POTENTIAL SAG IN THE UNGATED GAP OF A CYLINDRICAL GATE-ALL-AROUND STRING

STATEMENT

A depleted channel shell carries fixed negative charge of density −qN. An ungated gap of length Ls separates two long gates at equal bias. The channel potential is lowest at the middle of the gap, where it lies below the long-channel potential ψ_L by

Δ = (qN/ε_s)(Ls²/8 + λLs/2).   (1)

Here q > 0 is the elementary charge, N the number density of trapped electrons, ε_s the permittivity of the channel and λ the length over which a gate controls the channel:

λ² = ε_s (R_o² − R_i²) ln(R_g/R_o) / (2ε_d).   (2)

R_i and R_o are the inner and outer radii of the shell, R_g is the inner radius of the gate, and ε_d is the permittivity of the gate stack.

Let ψ_t be the potential at which the mobile electron density reaches a chosen inversion density n_t. Define the pass overdrive as U = ψ_L − ψ_t, with ψ_L calculated for the depleted channel. Inversion across the gap requires

U > Δ.   (3)

This condition is necessary but not sufficient, because the mobile electrons lower the potential further. A stronger necessary condition is equation (15).

PREMISES AND CONVENTIONS

The axial coordinate is x, with x = 0 at the middle of the gap. The gates cover |x| > Ls/2. A higher electrostatic potential ψ attracts electrons.

P1. The potential is uniform over the cross-section of the shell, so ψ depends on x alone. The cross-sectional area is A = π(R_o² − R_i²).

P2. No displacement flux passes from the shell into the inner filler. In the gap, none passes into the surrounding spacer either. The gates therefore act on the gap through the axial field in the channel.

P3. Under a gate, the field in the gate stack is radial. Both gates have the effective potential u = V_pass − V_FB, where V_FB is the flat-band voltage.

P4. The trapped electrons lie in the shell or on its surface. Their number per unit length, divided by A, is the constant equivalent density N. There is no other fixed charge in the shell.

P5. The gates are long: each is treated as extending to infinity, and ψ tends to a constant far from the gap.

P6. For equation (1) the channel is depleted, so the mobile electron density n is set to zero. The proofs of (3) and (15) restore n.

PROOF OF THE SAG

Step 1. Flux through the gate stack.

Let Φ be the radial flux per unit length from the shell to the gate. At radius r the displacement is Φ/(2πr), and the field is Φ/(2πε_d r). Integrating the field from R_o to R_g gives the potential difference:

ψ − u = Φ ln(R_g/R_o)/(2πε_d).

Hence Φ = C(ψ − u), with C = 2πε_d/ln(R_g/R_o) the capacitance per unit length.

Step 2. Axial equation.

Apply Gauss's law to a slice of shell of length dx. The axial field is −ψ′, so the net axial flux leaving the slice is −ε_s A ψ″ dx. Under a gate, the radial flux C(ψ − u) dx also leaves. The enclosed charge is −qNA dx. Therefore

−ε_s A ψ″ + C(ψ − u) = −qNA.

Division by −ε_s A and the definition λ² = ε_s A/C give

ψ″ = (ψ − u)/λ² + qN/ε_s   under the gates.   (4)

Inserting A and C into ε_s A/C gives equation (2). In the gap the radial flux is zero by P2, so

ψ″ = qN/ε_s   in the gap.   (5)

Step 3. Long-channel potential.

Far under a gate ψ is constant and ψ″ = 0. Equation (4) then gives

ψ_L = u − qNλ²/ε_s = V_pass − V_FB − qNλ²/ε_s.   (6)

With this value, equation (4) becomes (ψ − ψ_L)″ = (ψ − ψ_L)/λ². Its solutions are exponentials that grow or decay with distance from the gap. P5 excludes the growing ones. With constants c₊ and c₋,

ψ = ψ_L − c₊ exp[−(x − Ls/2)/λ]   for x > Ls/2,
ψ = ψ_L − c₋ exp[(x + Ls/2)/λ]   for x < −Ls/2.

Step 4. Matching at the gate edges.

Integrating (5) twice gives, in the gap,

ψ = ψ_L + a + bx + qNx²/(2ε_s).

The potential is continuous at each edge. Its slope is continuous too, because ε_s and A do not change there and no sheet of charge lies across the channel. The four conditions are

a + bLs/2 + qNLs²/(8ε_s) = −c₊,
b + qNLs/(2ε_s) = c₊/λ,
a − bLs/2 + qNLs²/(8ε_s) = −c₋,
b − qNLs/(2ε_s) = −c₋/λ.

Subtracting the third condition from the first gives bLs = c₋ − c₊. Adding the second and fourth gives 2b = (c₊ − c₋)/λ = −bLs/λ. Thus b(2 + Ls/λ) = 0. The bracket is positive, so b = 0.

The second and fourth conditions now give

c₊ = c₋ = qNλLs/(2ε_s).

The first gives

a = −(qN/ε_s)(Ls²/8 + λLs/2) = −Δ.

The complete profile in the gap is therefore

ψ(x) = ψ_L − Δ + qNx²/(2ε_s),   |x| ≤ Ls/2.   (7)

It has its minimum at x = 0. Under the gates ψ rises monotonically from its edge value towards ψ_L, so x = 0 is also the minimum of the whole profile. This proves equation (1).

The two terms of Δ have separate origins. The drop from the gate edge to the middle of the gap is qNLs²/(8ε_s). The drop from the long-channel value to the gate edge is qNλLs/(2ε_s): the field lines that end on the gap charge enter through the gated channel, and their field decays there over the length λ.

UPPER BOUND ON THE GAP LENGTH FOR A GIVEN OVERDRIVE

Completing the square in (1) gives

Δ = (qN/2ε_s)[(λ + Ls/2)² − λ²].

For U > 0, the requirement U > Δ is therefore equivalent to

Ls < 2{[λ² + 2ε_s U/(qN)]^(1/2) − λ}.   (8)

PROOF OF THE OVERDRIVE CONDITION

Step 5. Mobile electrons restored.

Let n(x) > 0 be the mobile electron density. It adds −qn to the charge density. Define κ = 1/λ² under the gates and κ = 0 in the gap. Equations (4) and (5) become

ψ″ = κ(ψ − u) + q(N + n)/ε_s.   (9)

Let ψ_d be the depleted solution (7), with its continuation under the gates, for the same u. The difference v = ψ − ψ_d obeys

v″ − κv = qn/ε_s.   (10)

Step 6. Weight function for the middle of the gap.

Define

G(x) = (λ + Ls/2 − |x|)/2   for |x| ≤ Ls/2,
G(x) = (λ/2) exp[−(|x| − Ls/2)/λ]   for |x| > Ls/2.

G is positive and satisfies G″ = κG except at x = 0 and at the gate edges. At both edges G = λ/2 from either side, and its slope is also continuous. At x = 0 the slope changes from +1/2 to −1/2, a jump of −1.

Multiply (10) by G and integrate by parts twice on each half-line. The terms at infinity vanish because G and G′ decay exponentially while v and v′ stay bounded. The terms with v′(0) cancel between the half-lines. The slope jump leaves −v(0), so

v(0) = −(q/ε_s) ∫ G n dx,   (11)

with the integral taken over all x. Since ψ_d(0) = ψ_L − Δ,

ψ(0) = ψ_L − Δ − (q/ε_s) ∫ G n dx.   (12)

Step 7. Necessary overdrive.

Inversion across the gap means ψ ≥ ψ_t at every point of the gap, including x = 0. Equation (12) then requires

U ≥ Δ + (q/ε_s) ∫ G n dx.   (13)

G and n are positive, so the integral is positive and U > Δ. This proves (3). By (6), ψ_L rises volt for volt with V_pass at fixed N. The pass voltage must therefore exceed V_FB + ψ_t + qNλ²/ε_s by more than Δ.

Step 8. A stronger bound.

Now add two premises. No current flows, so the electron quasi-Fermi level is constant along the channel. The electrons obey Boltzmann statistics:

n = n_t exp[(ψ − ψ_t)/V_T],   V_T = k_B T/q.   (14)

The right-hand side of (9) under a gate then increases strictly with ψ. It has one zero, ψ_∞, which is the far potential on both sides.

The profile is symmetric. To show this, set e(x) = ψ(x) − ψ(−x). By (9) and (14), e″ is the sum of κe and a term with the same sign as e, so e e″ ≥ 0. Since e and e′ vanish at infinity, integration by parts gives ∫ e e″ dx = −∫ (e′)² dx ≤ 0. Both integrals must be zero, so e is constant, and its value is zero.

Hence ψ′(0) = 0. Suppose the gap is inverted. Then n ≥ n_t throughout it, and ψ″ ≥ q(N + n_t)/ε_s. Two integrations from the middle to the edge give a rise of at least

δ = q(N + n_t)Ls²/(8ε_s).

The edge density is consequently at least n_e = n_t exp(δ/V_T).

The density under the gates is no lower than at the edge. On the right side, let d = ψ − ψ_∞. There d″ has the sign of d, d tends to zero, and the slope at the edge is positive. If d were zero or positive at the edge, the positive slope and d″ ≥ 0 would make d grow without limit. The same would happen if d later crossed zero from below. Thus d stays negative and d″ < 0. The slope decreases towards zero, so it is positive at every finite x. The potential and the density both rise into the gate, and symmetry gives the same result on the left.

The integrals of G needed in (13) are

∫ G dx over the gap = Ls²/8 + λLs/2,
∫ G dx over both gated regions = λ².

Using n ≥ n_t in the gap and n ≥ n_e under the gates, equation (13) gives

U ≥ U_b = Δ(1 + n_t/N) + q n_e λ²/ε_s.   (15)

The first part accounts for the fixed charge and a mobile density n_t in the gap. The second is a lower bound on the cost of the mobile electrons under the gates.

NUMERICAL ILLUSTRATION: A CYCLED STRING

Consider a model string at 300 K in which cycling has left trapped electrons at an equivalent density N = 3 × 10¹⁸ cm⁻³. The shell has R_i = 34 nm and R_o = 40 nm, the gate has R_g = 58 nm, and the ungated gap is Ls = 12 nm long. The assumed relative permittivities are 12 for the channel and 5 for the gate stack. The assumed inversion density is n_t = 10¹⁷ cm⁻³. The gates on both sides are long in the sense of P5.

Equation (2) gives λ = 14.1 nm. The two parts of the sag are

from the gate edge to the middle of the gap: qNLs²/(8ε_s) = 0.0814 V,
from the long-channel value to the gate edge: qNλLs/(2ε_s) = 0.382 V.

Their sum is Δ = 0.463 V. The part that falls under the gates is the larger one.

An overdrive above Δ is necessary for inversion across the gap. For the stronger bound, V_T = 25.9 mV and δ = 0.0841 V, which give n_e = 2.59 × 10¹⁸ cm⁻³. Equation (15) then requires an overdrive of at least U_b = 1.25 V. In this model string, a pass overdrive between Δ and U_b exceeds the depleted-channel sag but still leaves the middle of the gap below the chosen inversion density.

How does the overdrive needed for inversion depend on the length of the gap? The plot shows the two necessary bounds, Δ and U_b, against Ls, with N = 3 × 10¹⁸ cm⁻³, n_t = 10¹⁷ cm⁻³ and the other parameters of the model string held fixed. The bounds lie close together for short gaps, but U_b pulls away steeply as Ls approaches the model string's 12 nm, because n_e grows exponentially with δ.

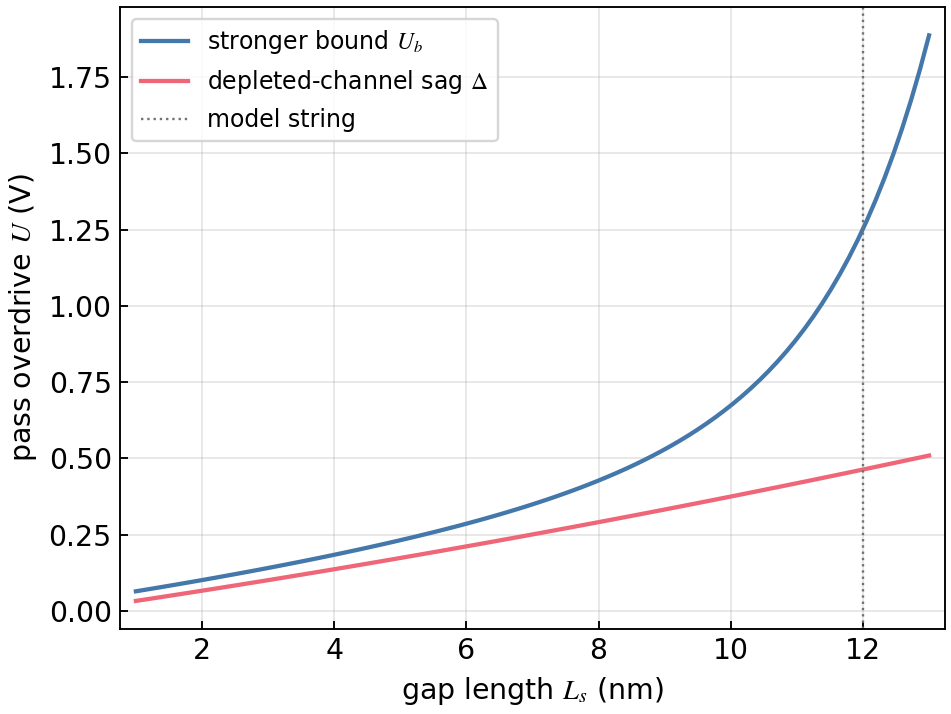

